QUESTION

Velocity matching a diode-loaded stripline: is Z·n fixed when I add capacitance?

I am laying out a travelling-wave silicon Mach–Zehnder modulator. The electrode is a coplanar stripline on high-resistivity silicon. Without diodes it has characteristic impedance Zu and microwave index nu. Pairs of diodes, connected in series for push-pull drive, bridge the two strips and add a shunt capacitance C per unit length.

I want the microwave to travel with the light, whose group index is ng. Adding C raises the microwave index, but it also lowers the impedance. Is there a fixed relation between the two? Which C gives the match, and which impedance am I left with? My diodes sit in separate segments, so I would like to see the answer from the periodic structure as well as from the equations of a uniform line.

ANSWER

Yes. For a lossless line with purely capacitive shunt loading, the product of impedance and index keeps its unloaded value:

    Z n = Zu nu

Matching the optical group index requires

    C = (ng² − nu²) / (c nu Zu)

and leaves the impedance

    Z = Zu nu / ng.

Since C cannot be negative, loading can reach the match from an unloaded index nu ≤ ng.

CONVENTIONS

c is the vacuum speed of light, and n = c/v for a microwave of phase velocity v. V is the voltage between the strips. I is the current in one strip, counted positive towards +z, and the other strip carries −I. Z is V/I for a wave travelling towards +z. C is the capacitance added between the two strips, per unit length of electrode.

For a series pair, the signal charge on both diodes is the same, provided that the bias connection at their common node draws no signal current. If each diode has small-signal capacitance Cd per unit diode length, the pair has Cd/2. If diodes cover a fraction p of the electrode, averaging over the length gives

    C = p Cd / 2.

The matching condition follows from the transit of the light. Light that enters at time t₀ reaches position z at t₀ + ng z/c. A forward microwave V = f(t − n z/c) then presents to it the voltage

    f(t₀ + (ng − n) z/c).

This is the same at every z, for any waveform f, if n = ng.

DERIVATION 1: TRAVELLING WAVES ON A UNIFORM LINE

Let the unloaded line have inductance L and capacitance Cu per unit length. The diodes add a path for charge between the strips. They add no magnetic flux linked with the current along the strips, so L stays as it was.

Faraday's law for a short loop between the strips, and conservation of charge on a short piece of one strip, give

    ∂V/∂z = −L ∂I/∂t
    ∂I/∂z = −(Cu + C) ∂V/∂t.

Insert a forward wave of arbitrary differentiable shape, V = f(t − z/v) and I = f(t − z/v)/Z. A derivative with respect to z brings down a factor −1/v, so the two equations become

    f′/v = L f′/Z
    f′/(v Z) = (Cu + C) f′.

Where f′ is not zero, the first equation says

    Z = v L.

Multiplying by n = c/v gives

    Z n = c L.

The right side does not contain the shunt capacitance. With C = 0 the same relation reads Zu nu = c L, and therefore

    Z n = Zu nu.

This is the invariant: the product of impedance and index measures the series inductance, which the diodes leave alone.

To find the required load, substitute Z = vL into the second equation:

    1/v² = L (Cu + C), or n² = c² L (Cu + C).

The unloaded line constants follow from its impedance and index:

    L = Zu nu / c
    Cu = nu / (c Zu).

Hence

    n² = c Zu nu [nu/(c Zu) + C]
       = nu² + c nu Zu C.

Setting n = ng and solving for C gives

    C = (ng² − nu²) / (c nu Zu),

and the invariant gives Z = Zu nu/ng.

DERIVATION 2: BLOCH WAVES ON A SEGMENTED LINE

This route starts from separate diode segments and never introduces L or Cu. Take signals proportional to exp(jωt), with j² = −1. Place one lumped capacitor C d in every period d. Between capacitors there is unloaded line, described by Zu and nu.

Choose a cell that begins and ends midway between capacitors. Define

    θ = ω nu d / c      (phase across the unloaded length d)
    b = ω C d Zu        (load susceptance times Zu).

The matrix of a section connects the column (V, I) at its input to that at its output. For half a period of line it is

    H = [ cos(θ/2)             j Zu sin(θ/2) ]
        [ (j/Zu) sin(θ/2)      cos(θ/2)      ]

and for the capacitor it is

    S = [ 1         0 ]
        [ j b/Zu    1 ].

The cell matrix is M = H S H. Multiplying out,

    M₁₁ = M₂₂ = cos θ − (b/2) sin θ
    M₁₂ = j Zu [sin θ − b sin²(θ/2)]
    M₂₁ = (j/Zu) [sin θ + b cos²(θ/2)].

A forward Bloch wave loses phase φ = ω n d/c in each cell. Its input column is therefore exp(jφ) times its output column, which makes exp(jφ) an eigenvalue of M. H and S have determinant 1, so M has determinant 1, and the other eigenvalue is exp(−jφ). The trace of M gives

    cos φ = cos θ − (b/2) sin θ.      (i)

The first row of the eigenvalue equation is

    M₁₁ V + M₁₂ I = (cos φ + j sin φ) V.

Since M₁₁ = cos φ, this leaves V/I = M₁₂/(j sin φ), or

    Z sin φ = Zu [sin θ − b sin²(θ/2)].      (ii)

Now let d tend to zero at fixed ω and fixed C. Both θ and b are proportional to d. Equation (i), kept to second order in d, becomes

    φ² = θ² + bθ.

The right side is positive, so φ is real and the wave propagates. In equation (ii) the term with b is of third order. The first-order terms are

    Z φ = Zu θ.

Dividing by ωd/c turns this into

    Z n = Zu nu.

Dividing the relation for φ² by (ωd/c)² gives

    n² = nu² + c nu Zu C.

Setting n = ng again yields C = (ng² − nu²)/(c nu Zu), and then Z = Zu nu/ng.

This derivation also gives the first effect of a finite period. From (ii),

    Z n/(Zu nu) = {[sin θ − b sin²(θ/2)]/θ} · (φ/sin φ).

To second order in d, the first factor is 1 − θ²/6 − bθ/4. The second is 1 + φ²/6 = 1 + θ²/6 + bθ/6. Their product is 1 − bθ/12. With the matching value of C inserted in b,

    Z n/(Zu nu) = 1 − (ωd/c)² (ng² − nu²)/12 + higher orders.

Here Z is the impedance midway between loads.

NUMBERS FOR A MODEL ELECTRODE

Take thin strips on the flat surface of a lossless silicon half-space, with air above, approximated by vacuum. At 300 K the static dielectric constant of silicon is ε = 11.7 (compiled value, Ioffe Institute). The model uses this value at the modulation frequency.

With vacuum on both sides, the electric field is mirror-symmetric about the strip plane, and each half contributes half the capacitance. In the plane outside the strips the normal field is zero. Filling the lower half with silicon therefore leaves the potential unchanged and multiplies that half's capacitance by ε. The inductance does not change, because the silicon is taken as nonmagnetic. Thus

    nu² = (1 + ε)/2, so nu = 2.52.

Let the unloaded impedance be an assumed 75 Ω and the optical group index an assumed 3.8. The match then needs

    C = 0.143 pF/mm

and leaves

    Z = 49.7 Ω.

For an assumed diode capacitance Cd = 0.4 pF/mm, the series pair must cover the fraction

    p = 2C/Cd = 0.714

of the electrode. Changing the load around the matching value C moves n and Z in opposite directions:

    Load 0:      n = 2.52,  Z = 75 Ω
    Load C/2:    n = 3.22,  Z = 58.6 Ω
    Load C:      n = 3.8,  Z = 49.7 Ω
    Load 2C:     n = 4.75,  Z = 39.8 Ω

In every line Z n = 189 Ω, up to the rounding of the printed values. The C/2 line is also what results from setting p Cd = C, which forgets that the two diodes are in series.

The index rises and the impedance falls as capacitance is added, while their product stays level; the index reaches ng at the marked load of 0.143 pF/mm. The curves show n, Z and Z n for the uniform line, each divided by its unloaded value, with Zu = 75 Ω and nu = 2.52 held fixed.

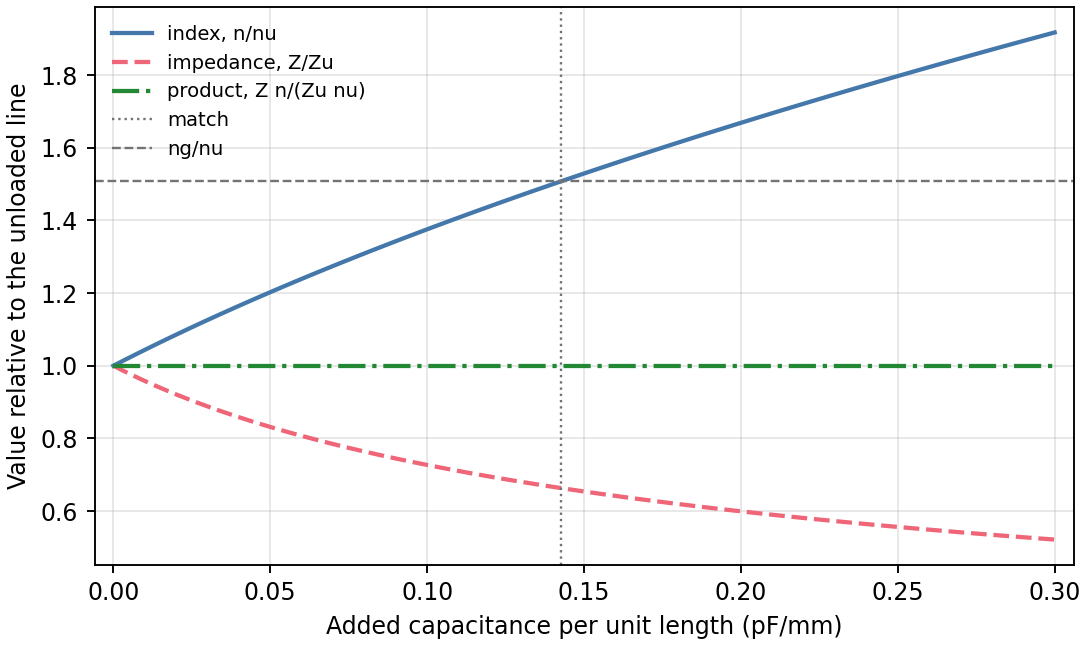

The invariant also settles the order of design. Suppose the loaded line must have Z = 50 Ω at the velocity match. The bare stripline must then have

    Zu = Z ng/nu = 75.4 Ω,

which corresponds to L = Z ng/c = 0.634 nH/mm. The strip width and gap have to provide this inductance, because C cannot alter it. The load for this target is

    C = (ng² − nu²)/(c ng Z) = 0.142 pF/mm.

For the segmented version of the first example, with Zu = 75 Ω, take an assumed period d = 0.1 mm and a frequency of 50 GHz. Keeping the uniform-line value of C, equations (i) and (ii) give n = 3.808 and Z = 49.26 Ω. The product Z n lies 0.75 % below Zu nu. The second-order formula gives 0.74 %.

WHAT EACH ROUTE ASSUMES

Both routes assume a lossless electrode with one propagating mode between the strips. The diodes act as linear capacitors without series resistance, and both diodes of a pair have the same small-signal capacitance. Zu and nu are taken as independent of frequency.

Derivation 1 additionally assumes:

• The load is spread uniformly along the line, so that C is a capacitance per unit length at every z.
• The mode is described by a voltage, a current and constant L and Cu.
• The diodes leave L unchanged. If they added a series inductance ΔL per unit length, the same steps would give Z n = c(L + ΔL), and the product would change.

It does not assume a sinusoidal signal. The result holds for any differentiable pulse shape.

Derivation 2 additionally assumes:

• The signal is sinusoidal and the loads are identical, equally spaced and point-like.
• Neighbouring loads interact through the line mode alone, and the line between them retains Zu and nu.
• The structure carries a single forward Bloch wave, as it does when it is infinitely long or terminated in its Bloch impedance.
• The period tends to zero at fixed frequency and fixed C. This last step turns equations (i) and (ii) into the invariant and the matching formula.

It does not assume a uniform load from the outset. Uniform loading emerges as the limit d → 0.